Hook a bead between two springs and it settles where their pulls cancel, nearer the stiffer spring's rest position. Two crystal layers grown in register do the same. Here, in linear elasticity with interpolated material constants, the "bead" is the in-plane lattice constant $a$ shared by an 8 nm InGaAs well and a GaAsP barrier.

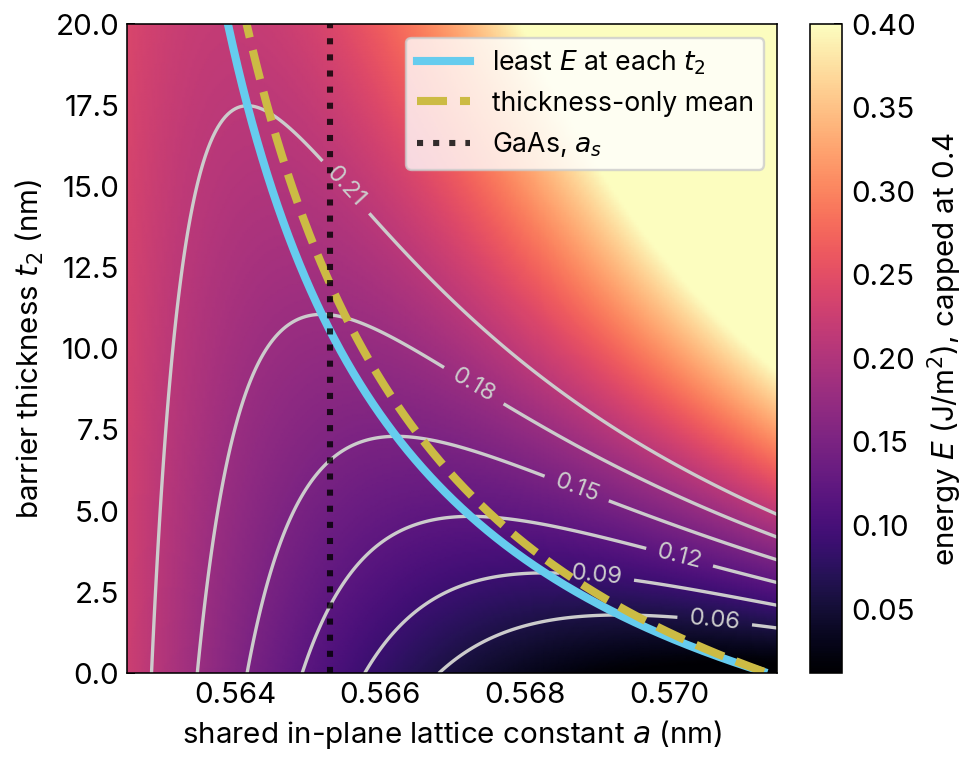

The search carries over: fix the barrier thickness $t_2$, slide horizontally, and stop at the least energy. That is why the blue curve passes through the crest of every contour.

What changes is the stiffness control. Each added nanometre of barrier stiffens its spring, drawing the bead left. The dashed curve counts every nanometre of either layer as equally stiff; the blue one uses the elastic weights.

A thick GaAs substrate clamps the bead on the dotted line. Read the height at which each curve crosses it, then divide the dashed height by the blue one. You get about 1.1: the barrier's stiffness per nanometre relative to the well's. Most of the excess over 1 is its larger elastic modulus; the rest depends on the reference area chosen for the energy.

Now climb the dotted line through the blue crossing. The energy keeps rising. Balance removes the sideways pull on the clamp, while both springs stay loaded.